# Spatial hole burning: saturation of a standing-wave mode

## Statement

A single resonant standing-wave mode saturates fixed, homogeneously broadened atoms. Let $I$ be the intensity of each of its two running waves, $I_s$ the saturation intensity and $s=I/I_s$. Let $g_0$ be the small-signal intensity gain coefficient, $g_t$ its threshold value and $r=g_0/g_t$ the pump ratio.

**Continuous medium.** For atoms that fill the cavity uniformly, the mode gain is $g=g_0G_\infty(s)$, with

$$G_\infty=\frac{1-(1+4s)^{-1/2}}{2s}=1-3s+10s^2-35s^3+\dots \tag{1}$$

The closed form holds for all $s>0$ and the series for $s<1/4$. Above threshold, $r>1$, the steady intensity is

$$s_\infty=\frac{4r-1-\sqrt{1+8r}}{8}. \tag{2}$$

**Uniform field.** A field with the same mean intensity $2I$ but no nodes gives

$$G_1=\frac{1}{1+2s}=1-2s+\dots,\qquad s_1=\frac{r-1}{2}. \tag{3}$$

The term linear in $s$ is the self-saturation term of Lamb's third-order theory, which keeps the polarization to the cube of the field amplitude. The standing wave enhances it by the factor $3/2$.

**Smallest model.** Two atomic sites, at the phases $\pi/8$ and $3\pi/8$ of the standing wave, reproduce this factor and the next coefficient of (1):

$$G_2=\frac{1+s}{1+4s+2s^2}=1-3s+10s^2-34s^3+\dots,\qquad s_2=\frac{r-4+\sqrt{r^2+8}}{4}. \tag{4}$$

The three cases belong to one family of $n$-site models, with $s_1>s_2>\dots>s_\infty$.

## Premises

1. A nondispersive host, in which light has the speed $v$, fills a linear cavity of length $L$ and cross-section $A$. One plane-wave mode oscillates, with its frequency $\nu$ at line centre.
2. The two running waves have equal intensity and the same polarization. The mode keeps the profile $\sin kz$ of the lossless cavity, with $kL=m\pi$ and integer $m$. An atom at $z$ therefore feels the intensity $Iu$, where $u=4\sin^2kz$.
3. All atoms have the same emission cross-section $\sigma$ and upper-level lifetime $\tau$. Neither the atoms nor their excitations move.
4. The lower laser level empties instantly and the dipoles follow the field adiabatically, so the inversion is the upper-level density $N$. The pump feeds it at a uniform, constant rate $R$ per volume.
5. The cavity loss is the power $TAI$ leaving through a mirror of transmittance $T\ll1$, counted as a loss of the whole mode.

## Proof

### Gain as an average over atoms

The inversion obeys

$$\frac{dN}{dt}=R-\frac N\tau-\frac{\sigma Iu}{h\nu}N,$$

with the steady solution

$$N=\frac{N_0}{1+su},\qquad N_0=R\tau,\qquad I_s=\frac{h\nu}{\sigma\tau}. \tag{5}$$

The minima of $N$ at the antinodes are the spatial holes.

Let $\langle\cdot\rangle$ denote the average over atoms. The mode stores the energy $2IAL/v$, receives the power $AL\sigma I\langle uN\rangle$ and loses $TAI$. Hence

$$\frac{dI}{dt}=v(g-g_t)I,\qquad g=\frac\sigma2\langle uN\rangle,\qquad g_t=\frac{T}{2L}.$$

For any distribution with $\langle u\rangle=2$ the small-signal gain is $g_0=\sigma N_0$. Inserting (5) gives

$$G=\frac g{g_0}=\frac12\left\langle\frac{u}{1+su}\right\rangle=\frac{1-S}{2s},\qquad S=\left\langle\frac1{1+su}\right\rangle=\frac{\langle N\rangle}{N_0}. \tag{6}$$

As $s$ rises, $G$ falls monotonically from 1 to 0. The steady-state condition $G=1/r$ thus has one positive root for each $r>1$. Expansion in $s$ gives

$$G=1-\tfrac12\langle u^2\rangle s+\tfrac12\langle u^3\rangle s^2-\tfrac12\langle u^4\rangle s^3+\dots$$

For the continuous medium $\langle u^p\rangle=\binom{2p}{p}$, so the first four moments are 2, 6, 20 and 70. The enhancement of self-saturation over a uniform field is $\langle u^2\rangle/\langle u\rangle^2=3/2$.

### One site and two sites

A site is a class of atoms that share one value of $u$, and all sites have equal weight. A single site must have $u=2$, which turns (6) into (3). Its ratio $\langle u^2\rangle/\langle u\rangle^2$ is 1, so the factor $3/2$ needs at least two sites.

For two sites, the conditions $\langle u\rangle=2$ and $\langle u^2\rangle=6$ fix

$$u_\mp=2\mp\sqrt2,$$

which are the values at $kz=\pi/8$ and $3\pi/8$. Their sum is 4 and their product is 2, so

$$G_2=\frac14\left(\frac{u_-}{1+su_-}+\frac{u_+}{1+su_+}\right)=\frac{1+s}{1+4s+2s^2}.$$

The third moment is 20, as in the continuous medium, and the fourth is 68 instead of 70. The condition $G_2=1/r$ reads

$$2s^2+(4-r)s+1-r=0,$$

and its positive root completes (4).

### Any number of sites and the continuous medium

Put $\phi=2kz$, so that $u=2-2\cos\phi$, and define

$$q=\sqrt{1+4s},\qquad \rho=\frac{q-1}{q+1}.$$

Since $0<\rho<1$, summing a geometric series gives the Fourier expansion of the inversion:

$$\frac{1}{1+su}=\frac1q\,\frac{1-\rho^2}{1-2\rho\cos\phi+\rho^2}=\frac1q\left(1+2\sum_{p=1}^\infty\rho^p\cos p\phi\right). \tag{7}$$

In the continuous medium every cosine averages to zero, because $kL=m\pi$. Then $S=1/q$, and (6) becomes (1), which can also be written

$$G_\infty=\frac{2}{q(q+1)}=\frac{1-\rho}{q}.$$

In the last form, $1/q$ is the contribution of the mean inversion and $-\rho/q$ that of the first harmonic of the hole pattern. The condition $G_\infty=1/r$ gives

$$q(q+1)=2r,\qquad q=\frac{\sqrt{1+8r}-1}{2}.$$

Substitution in $s=(q^2-1)/4$ proves (2).

Now place $n$ sites at $\phi_j=(2j-1)\pi/(2n)$, with $j=1,\dots,n$. The cases $n=1$ and $n=2$ are the models above. The site average of $\cos p\phi_j$ is $(-1)^l$ for $p=2nl$ with integer $l$, and zero for other $p$. Averaging (7) and using (6) gives

$$S_n=\frac1q\,\frac{1-\rho^{2n}}{1+\rho^{2n}},\qquad G_n-G_\infty=\frac{\rho^{2n}}{sq\,(1+\rho^{2n})}. \tag{8}$$

At fixed $s$ the difference is positive and decreases to zero with increasing $n$. The roots $s_n$ of $G_n=1/r$ therefore decrease to $s_\infty$. Because $\rho=s+O(s^2)$, the $n$-site model reproduces the series (1) through the order $s^{2n-2}$.

## Consequences

**Output.** The output power is $P=TAI_s s$. With the steady value of $q$, equation (3) reads $s_1=(q-1)(q+2)/4$, so

$$\frac{s_\infty}{s_1}=\frac{q+1}{q+2}.$$

This ratio rises from $2/3$ at threshold towards 1 as $r\to\infty$.

**Unused inversion.** Let $N_t=g_t/\sigma$ be the threshold inversion. In each of the models, (6) with $G=1/r$ gives

$$\frac{\langle N\rangle}{N_t}=r-2s.$$

The uniform field holds this ratio at 1. In the continuous medium it equals $(q+1)/2$ and grows with the pump.

**Third-order truncation.** Solving $1-3s=1/r$ gives $s=(r-1)/(3r)$. This has the same slope at threshold as (2), namely $ds/dr=1/3$.

## Numbers for a model rod

A model solid-state laser rod fills the cavity and is pumped at $r$ = 2. Its assumed parameters are:

- vacuum wavelength 1000 nm;
- cross-section $\sigma$ = 3 × 10⁻¹⁹ cm² and lifetime $\tau$ = 0.2 ms;
- length $L$ = 5 cm and area $A$ = 1 mm²;
- mirror transmittance $T$ = 0.02.

For this model $I_s$ = 3.31 kW/cm², $g_t$ = 0.200 m⁻¹ and $N_t$ = 6.67 × 10¹⁵ cm⁻³. The three-site row below is the numerical root obtained from (8), and the other rows use (2), (3) and (4). The dimensionless columns depend on $r$ and on none of the assumed parameters.

| Model | $s$ | $s/s_\infty$ | $\langle N\rangle/N_t$ | $P$ (W) |
|---|---|---|---|---|
| One site (uniform field) | 0.5000 | 1.3904 | 1.0000 | 0.3311 |
| Two sites | 0.3660 | 1.0178 | 1.2679 | 0.2424 |
| Three sites | 0.3599 | 1.0008 | 1.2802 | 0.2383 |
| Continuous rod | 0.3596 | 1 | 1.2808 | 0.2381 |

In the two-site model, $N/N_t$ is 1.65 at the weakly illuminated site and 0.889 at the strongly illuminated one. In the continuous rod it runs from 2 at the nodes to 0.820 at the antinodes, with $q$ = 1.562 and $\rho$ = 0.219.

Hole burning lowers the output of the continuous rod by 28.1 % from the uniform-field value. The two-site intensity lies 1.8 % above that of the continuous rod. The third-order truncation has the same self-saturation coefficient as both, but gives $s$ = 0.167, less than half of $s_\infty$. At this pump ratio $s_\infty$ exceeds $1/4$ and lies outside the range of convergence of the series in (1).

How far above threshold do the simpler models follow the continuous rod? The plot shows the steady intensity $s$ from (2), (3), (4) and the third-order truncation against the pump ratio $r$, its only parameter, with the model rod marked at $r$ = 2. The two-site curve stays only slightly above $s_\infty$ over the range shown and the uniform field is too steep from the start, while the truncation leaves threshold with the correct slope but soon bends away and never reaches $s=1/3$.

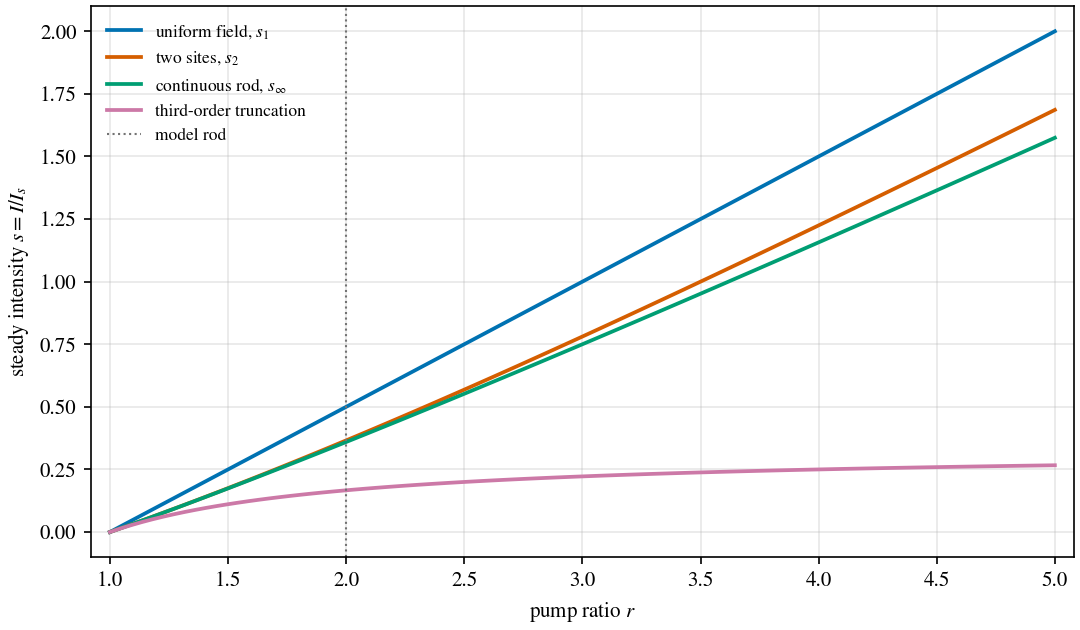

